# Diffuse mismatch transmission: what gets weighted at the interface

**Lecturer:** Side 1 is a platinum film and side 2 a silicon dioxide layer. Write $t_{12}(\omega)$ for the fraction of the phonon flux at angular frequency $\omega$, arriving from side 1, that leaves into side 2, and $t_{21}(\omega)$ for the reverse. What are the premises?

**Student:** Three. Scattering at the interface is elastic and loses no phonons. A phonon forgets which side it came from. Both solids are isotropic Debye solids, with $\omega = c_j k$ for one longitudinal and two transverse branches, and $\omega$ lies below both cutoffs.

**Lecturer:** And the speeds?

**Student:** For platinum I take the compiled room-temperature values $C_{11}$ = 346.7 GPa, $C_{12}$ = 250.7 GPa and $C_{44}$ = 76.5 GPa (Blaschke), and an assumed density $\rho$ = 21500 kg/m³. The Voigt averages make the film isotropic:

$$K=\frac{C_{11}+2C_{12}}{3},\qquad \mu=\frac{C_{11}-C_{12}+3C_{44}}{5},\qquad c_L=\sqrt{\frac{K+4\mu/3}{\rho}},\qquad c_T=\sqrt{\frac{\mu}{\rho}} .$$

That gives 4150 m/s longitudinal and 1740 m/s transverse. For the oxide I assume 6000 m/s and 3800 m/s. I use these speeds at every temperature.

**Lecturer:** Then the numbers belong to this model of the stack. Show me your attempt.

## Wrong attempt: the answer reached here is false

**Student:** You label it wrong before I start?

**Lecturer:** Yes. Number the steps, so that we can point at the one that fails.

**Student:**

1. Forgetting means that the chance of leaving into side 2 is the same for arrivals from either side. For arrivals from side 1 that chance is $t_{12}$; for arrivals from side 2 it is the reflected fraction $1-t_{21}$. Hence $t_{12}=1-t_{21}$.
2. The density of states per volume and per frequency on side $i$ is
$$D_i(\omega)=\frac{\omega^2}{2\pi^2}\,B_i,\qquad B_i=\sum_j c_{ij}^{-3}.$$
3. At a common temperature every state at $\omega$ has the same Bose occupation $n(\omega)$. The number of phonons that side $i$ offers to the interface is therefore proportional to $D_i$, and detailed balance reads $D_1t_{12}=D_2t_{21}$.
4. Steps 1 and 3 together give
$$t_{12}=\frac{D_2}{D_1+D_2}=\frac{B_2}{B_1+B_2}\qquad\text{(wrong)}.$$

For our stack that is $t_{12}$ = 0.0945 and $t_{21}$ = 0.906. They add up to one. And if the two solids are identical I get one half, as symmetry demands. What is there to complain about?

**Lecturer:** Those two checks can't find the fault. Put any positive weights $W_1$ and $W_2$ into $t_{12}=W_2/(W_1+W_2)$ and $t_{21}=W_1/(W_1+W_2)$. The sum is one, and equal weights give one half. We need a check that responds to the choice of weight.

## The symptom: heat flows between equal temperatures

**Lecturer:** Hold both sides at 10 K and compute the heat that crosses each way. Start with the heat arriving from side $i$.

**Student:** The energy per volume in branch $j$ between $\omega$ and $\omega+d\omega$ is $\hbar\omega\,n\,D_{ij}\,d\omega$. A phonon travelling at angle $\theta$ to the interface normal approaches with speed $c_{ij}\cos\theta$. Averaging over all directions, and counting those that head for the interface, gives

$$\int_0^{\pi/2}\cos\theta\;\frac{\sin\theta}{2}\,d\theta=\frac14 .$$

So the arriving heat flux is

$$J_i=\sum_j\int_0^\infty \hbar\omega\,n\,\frac{c_{ij}D_{ij}}{4}\,d\omega=\frac{(k_BT)^4}{8\pi^2\hbar^3}\,\frac{\pi^4}{15}\,S_i,\qquad S_i=\sum_j c_{ij}^{-2}.$$

But I have integrated to infinity, past the cutoffs.

**Lecturer:** Then check what that adds. Give the platinum a single cutoff at its compiled Debye temperature of 240 K (Wikipedia), and assume that the oxide cutoff is no lower. At 10 K the part of the integral above the platinum cutoff is a fraction 9.1 × 10⁻⁸ of the whole. Now multiply by your transmissions.

**Student:** From platinum to oxide, $t_{12}J_1$ = 173 W/cm². From oxide to platinum, $t_{21}J_2$ = 384 W/cm². The platinum gains heat from an oxide at the same temperature.

**Lecturer:** That contradicts the second law.

**Student:** Couldn't some frequencies run one way and others the other way, so that a better dispersion repairs the total?

**Lecturer:** Not within your premises. Take the ratio of the two flows at one frequency. The factors $\hbar\omega\,n\,\omega^2$ cancel and leave

$$\frac{t_{21}S_2}{t_{12}S_1}=\frac{B_1S_2}{B_2S_1},$$

which doesn't contain $\omega$. It is 2.22 for our stack, so every frequency below the cutoffs pushes heat the same way. If each solid had a single speed, the ratio would be $c_2/c_1$.

## The faulty line

**Student:** A leftover factor of speed. So step 3 is the culprit?

**Lecturer:** Its second sentence: "The number of phonons that side $i$ offers to the interface is therefore proportional to $D_i$." $D_i$ counts phonons stored in a volume. The interface receives phonons per area and per time, and that rate carries one more factor of speed.

**Student:** I'd still defend the density of states. If scattering is random, every final state at $\omega$ should be filled equally. Platinum has more states per volume, so it gets more phonons, in proportion to $D$.

**Lecturer:** Keep the first half of that and finish it. Suppose every outgoing state has the same occupation $f$. What flux leaves into side $i$?

**Student:** Occupation times states per volume times the speed away from the interface. By the same angular average, that is $f\sum_j c_{ij}D_{ij}/4$, which is proportional to $S_i$. So equal filling of the states divides the outgoing flux by inverse squares?

**Lecturer:** Yes. A slow branch holds more phonons per volume for the same flux, because they take longer to move away. Your picture of equal filling supports the correct weight. It was the step from filling to flux that dropped the speed.

## The mended derivation

**Lecturer:** Count the arriving modes directly. Let $z$ be the normal and $\mathbf k_\parallel$ the wavevector along the interface.

**Student:** A volume element of wavevector space holds $d^2k_\parallel\,dk_z/(2\pi)^3$ states per volume. Their normal speed is $\partial\omega/\partial k_z$. The arriving flux of phonons is then

$$n\,\frac{d^2k_\parallel\,dk_z}{(2\pi)^3}\,\frac{\partial\omega}{\partial k_z}
= n\,\frac{d\omega}{2\pi}\,\frac{d^2k_\parallel}{(2\pi)^2}.$$

The speed has cancelled.

**Lecturer:** So each incident mode, labelled by its branch and $\mathbf k_\parallel$, delivers $n\,d\omega/2\pi$ phonons per time, whether it is fast or slow. What remains is to count modes per area.

**Student:** At fixed $\omega$, the allowed $\mathbf k_\parallel$ fill a disc of radius $\omega/c_{ij}$. So

$$M_i(\omega)=\sum_j\frac{\pi(\omega/c_{ij})^2}{(2\pi)^2}=\frac{\omega^2}{4\pi}\,S_i .$$

The inverse square is the area of the disc.

**Lecturer:** Now the balance. In equilibrium, outgoing modes have occupation $n(\omega)$ too. Side 1 has as many outgoing modes as incoming ones, because $\omega(\mathbf k)=\omega(-\mathbf k)$. What feeds them?

**Student:** Reflection from side 1 and transmission from side 2, both at the same $\omega$, since scattering is elastic:

$$M_1n=(1-t_{12})M_1n+t_{21}M_2n\quad\Longrightarrow\quad M_1t_{12}=M_2t_{21}.$$

My step 1 stays as it was, so $t_{21}=1-t_{12}$, and

$$M_1t_{12}=M_2(1-t_{12})\quad\Longrightarrow\quad \boxed{\,t_{12}(\omega)=\frac{M_2}{M_1+M_2}=\frac{S_2}{S_1+S_2}\,}$$

**Lecturer:** The first form follows from elastic scattering, loss of memory and detailed balance. The second also uses the Debye branches and a frequency below both cutoffs.

**Student:** Then the heat flows must match. $t_{12}J_1$ and $t_{21}J_2$ are both proportional to $S_1S_2/(S_1+S_2)$. For our stack each comes to 344 W/cm². The net flow is zero.

## The size of the error

**Lecturer:** Now turn this into a boundary conductance. Let the phonons arriving from one side be warmer by a small $\delta T$, and divide the extra heat that crosses by $\delta T$.

**Student:** $J_1$ grows as $T^4$ and $t_{12}$ doesn't depend on temperature, so warming the platinum side gives

$$G=t_{12}\frac{dJ_1}{dT}=\frac{4t_{12}J_1}{T}=\frac{\pi^2k_B^4T^3}{30\,\hbar^3}\,\frac{S_1S_2}{S_1+S_2}.$$

Exchanging the labels 1 and 2 leaves it unchanged, so warming the oxide side gives the same $G$. For this integral, the fraction above the platinum cutoff is 5.7 × 10⁻⁷ at 10 K.

**Lecturer:** Put the two weightings side by side.

**Student:**

| Quantity at 10 K | Modes per area, $c^{-2}$ | Density of states, $c^{-3}$ (wrong) |
|---|---|---|
| $t_{12}$, platinum to oxide | 0.188 | 0.0945 |
| $t_{21}$, oxide to platinum | 0.812 | 0.906 |
| $G$ in W/(cm² K), platinum side warmed | 138 | 69.2 |
| $G$ in W/(cm² K), oxide side warmed | 138 | 153 |

My $t_{12}$ was too low by 49.7 percent, and so was the conductance I would have quoted from the platinum side. From the oxide side I would have been too high by 11.5 percent. One interface, two conductances.

**Lecturer:** Why is the error downward from the platinum side?

**Student:** With one speed per solid, the correct ratio of weights is $W_2/W_1=(c_1/c_2)^2$, and mine was $(c_1/c_2)^3$. When side 2 is faster, $c_1/c_2$ is below one, and the extra power makes the ratio smaller. So density weighting underestimates transmission into the faster solid and overestimates it into the slower one.

The two curves cross at one half, where the speeds are equal; the density-weighted curve lies above the correct one when side 2 is slower and below it when side 2 is faster. They show $t_{12}$ against $c_2/c_1$ for solids with a single speed each, at a frequency below both cutoffs.

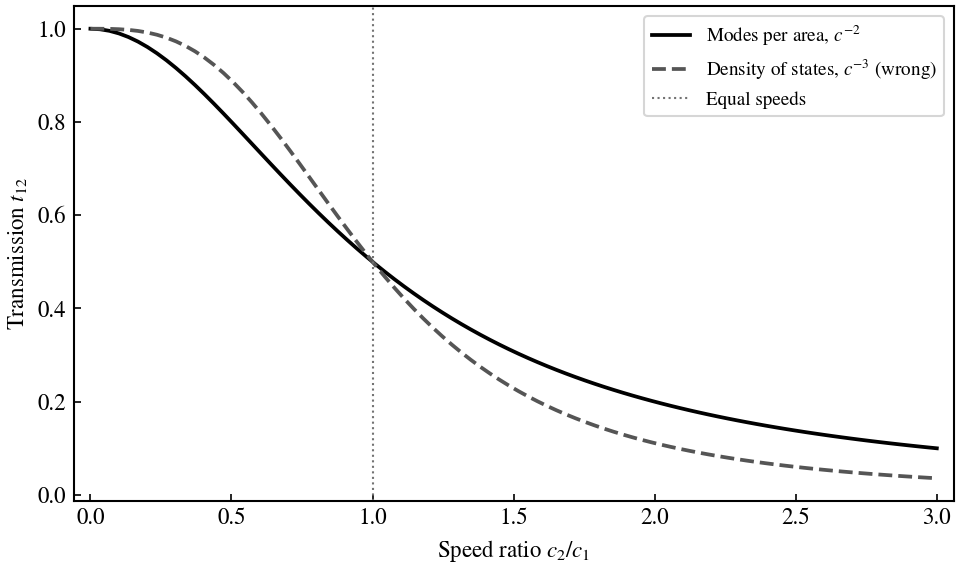

**Lecturer:** Does the percentage error in $t_{12}$ depend on the temperature you chose?

**Student:** No. Both versions of $t_{12}$ are independent of $\omega$ below the cutoffs, so their ratio is a fixed number for given speeds. The assumed density and oxide speeds do enter it.

**Lecturer:** And which test would you apply to the next set of weights someone hands you?

**Student:** Set the temperatures equal and compare $M_1t_{12}$ with $M_2t_{21}$. If they differ, the weights drive heat between bodies at the same temperature.